Dear colleague,

Circularly polarised light opens a gap at the Dirac point of a surface state, and linearly polarised light dresses both the surface state and the photoelectron, so that their replica amplitudes interfere. I derive both results for a model of the Bi₂Te₃ surface state.

Premises and conventions

The electron charge is −e with e > 0, and the pump field is E = −dA/dt. The surface lies in the xy plane, and z points into the vacuum. The pump is periodic with angular frequency ω while the probe acts, is uniform over the electron's path, and is switched on and off slowly. Energies are counted from the undriven Dirac point. The surface state obeys

H = v(Π_x σ_y − Π_y σ_x), Π = ħk + eA,

with k in the plane and the σ's Pauli matrices. It does not couple to A_z. The photoelectron is a Volkov wave with

H_f = W + (p + eA)²/2m,

where W is the vacuum level above the Dirac point and m is the free-electron mass. The probe, of photon energy ħΩ, acts once, conserves the in-plane momentum ħk, and has a matrix element M independent of time, spin and replica order. By weight I mean the squared amplitude without |M|² and without the density of final states.

1. Circular light at the Dirac point

Take A = A₀(cos ωt, sin ωt, 0). The electric field then has constant magnitude E₀ = ωA₀. At k = 0,

H(t) = V(σ_y cos ωt − σ_x sin ωt), V = evA₀ = evE₀/ω.

The bracket is σ_y turned about z by the angle ωt. With R = exp(−iωtσ_z/2) it equals Rσ_yR†. Put ψ = Rφ into iħ dψ/dt = Hψ and multiply by R† from the left:

iħ dφ/dt = Kφ, K = R†HR − iħR†(dR/dt) = Vσ_y − ½ħωσ_z.

K does not depend on time. Since different Pauli matrices anticommute, K² = V² + (ħω)²/4, and K has the eigenvalues ±Λ/2 with

Λ = √((ħω)² + 4V²).

If χ± are the eigenvectors, the solutions are ψ± = R χ± exp(∓iΛt/2ħ). After one period R has become −R, so a phase must be moved to obtain a periodic factor:

ψ+ = exp[−i(Λ − ħω)t/2ħ] · diag(e^(−iωt), 1) χ+
ψ− = exp[+i(Λ − ħω)t/2ħ] · diag(1, e^(iωt)) χ−

The quasienergies are therefore ±(Λ − ħω)/2, up to multiples of ħω. Both go to zero with V, so the gap that opens at the Dirac point is

Δ = √((ħω)² + 4V²) − ħω = 4V²/(Λ + ħω).

Because Λ > ħω, Δ is smaller than 2V²/ħω, and the ratio of the two tends to 1 as V/ħω → 0.

At normal emission the stronger lines of the two states are separated by this gap. There the in-plane part of p is zero, so (p + eA)² = p_z² + e²A₀² is constant, and the Volkov phase adds just a common energy shift. The projector on χ+ is ½(1 + 2K/Λ). Its lower diagonal element, ½(1 + ħω/Λ), is the weight of ψ+ in the line at +Δ/2. The same argument with ½(1 − 2K/Λ) gives ψ− the same weight at −Δ/2. Each state has its remaining weight, ½(1 − ħω/Λ), in one satellite, at Δ/2 + ħω for ψ+ and at −Δ/2 − ħω for ψ−.

2. Linear light with its in-plane part along k

Now let k = (k, 0) and A = (A_x, 0, A_z) cos ωt, with constant amplitudes A_x and A_z. The field amplitudes are E_x = ωA_x and E_z = ωA_z. The surface Hamiltonian becomes

H(t) = v(ħk + eA_x cos ωt)σ_y.

It commutes with itself at all times, so σ_y = ±1 is conserved. The band velocity is v_b = vσ_y and the undriven energy is E_b = ħkv_b. Integrating the energy over time gives the phase factor

exp{−i[E_b t/ħ + a_b sin ωt]}, a_b = eA_x v_b/(ħω).

For the photoelectron, p = (ħk, 0, p_z). Expanding the square and using cos² ωt = ½(1 + cos 2ωt) gives

exp{−i[(W + p²/2m + U)t/ħ + a_f sin ωt + β sin 2ωt]},

a_f = e(A_x ħk + A_z p_z)/(mħω), U = e²(A_x² + A_z²)/4m, β = U/(2ħω).

The first-order transition amplitude is the time integral of M times the conjugate final phase factor, the probe factor e^(−iΩt) and the initial phase factor. Its integrand is

M exp{i[(W + p²/2m + U − E_b − ħΩ)t/ħ + α sin ωt + β sin 2ωt]},

α = a_f − a_b = eA·(v_free − v_band)/(ħω),

where A in the last expression stands for the amplitude vector (A_x, 0, A_z), v_free = p/m and v_band = (v_b, 0, 0).

The oscillating part is periodic and can be expanded in a Fourier series. A long probe selects the terms whose total frequency vanishes, which gives lines at

p²/2m = ħΩ − W − U + E_b + nħω.

The amplitude of line n, in units of M, is the average of exp{i[α sin θ + β sin 2θ + nθ]} over θ from 0 to 2π. For β = 0 this is Bessel's integral for J₋ₙ(α) = (−1)ⁿJₙ(α). Since |e^(ix) − 1| ≤ |x|, restoring β changes the amplitude by at most the average of β|sin 2θ|, which is 2β/π. To within that bound on the amplitude, the replica weight is

wₙ = Jₙ(α)².

The interference becomes visible when the two dressings are expanded separately. Multiplying the series of exp(ia_f sin θ) and exp(−ia_b sin θ) and collecting e^(inθ) gives

Jₙ(a_f − a_b) = Σₘ Jₙ₊ₘ(a_f) Jₘ(a_b).

Each term combines a Floquet component of the band with a Volkov component of the photoelectron. The amplitudes add before squaring, so for equal dressings, a_f = a_b, the sum vanishes for every n ≠ 0, and the amplitude of each replica is at most 2β/π.

3. What happens when k changes sign

Stay on the upper cone and compare k > 0 with −k. Both the in-plane free velocity ħk/m and the band velocity change sign. If A_z = 0, α changes sign and Jₙ(α)² does not: the weights at k and −k are equal. At one k, however, the upper cone has v_b = +v and the lower cone has v_b = −v, so α has a different magnitude on the two cones unless k = 0.

A normal field component breaks the equality of k and −k. The energy E_b is the same at both, hence so is p_z, and

α(±k) = a_z ± a_x, a_x = eA_x(ħk/m − v)/(ħω), a_z = eA_z p_z/(mħω).

For small arguments J₁(α)² → α²/4, and the difference of the first replica weights tends to

w₁(k) − w₁(−k) → a_x a_z.

This cross term changes sign when A_z is reversed relative to A_x.

4. Numbers for the Bi₂Te₃ setting

Take a pump photon energy of 120 meV. It lies below the compiled band gap of 0.17 eV (Park 2016), so one pump photon cannot carry an electron across the gap of the undriven bulk. I assume a Dirac velocity v = 4 × 10⁵ m/s, so the results below belong to the model.

For circular light with E₀ = 2 × 10⁷ V/m at the surface, V = 43.9 meV and

Δ = 28.7 meV,

while 2V²/ħω would give 32.1 meV. The lines at ±Δ/2 each have the weight 0.904.

For linear light take the same in-plane amplitude, E_x = 2 × 10⁷ V/m, and k = 0.05 Å⁻¹. With E_z = 0, the upper cone has α = −0.313 at k, and w₁ = 0.0239 at both k and −k. On the lower cone at k, α = 0.419 and w₁ = 0.0419.

Now add a normal component E_z = 5 × 10⁶ V/m in phase with E_x, with a probe of 6.2 eV and an assumed vacuum level W = 5.2 eV. For the replica n = +1 of the upper cone, energy conservation gives p_z/m = 6.61 × 10⁵ m/s and a_z = 0.151. Hence

at +k: α = −0.162, w₁ = 0.00650
at −k: α = 0.464, w₁ = 0.0509

The bound 2β/π on the change of either amplitude is 0.0015, smaller than both |J₁(α)| values. In this model the replica at −k is stronger than the one at +k by a factor of 7.8, because the normal dressing partly cancels the in-plane dressing at +k and adds to it at −k.

The breaking of the equality between k and −k by a normal field component, derived in section 3, is shown here by the weight w₁ = J₁(α)² of the n = +1 replica of the upper cone, plotted against E_z. Held fixed are E_x = 2 × 10⁷ V/m, k = 0.05 Å⁻¹, ħω = 120 meV, ħΩ = 6.2 eV, W = 5.2 eV and v = 4 × 10⁵ m/s; a negative E_z is in antiphase with E_x. The two curves meet at E_z = 0 and exchange roles when E_z is reversed, and each falls to zero where the normal dressing cancels the in-plane dressing.

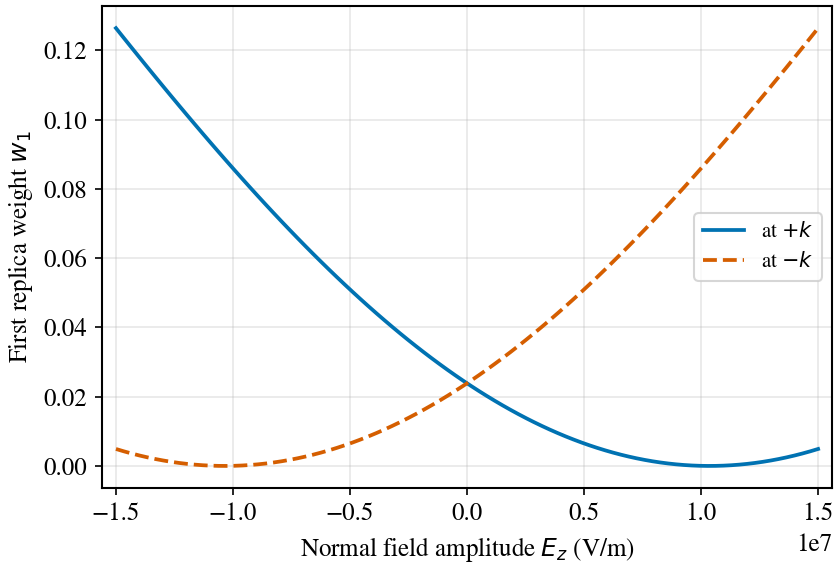

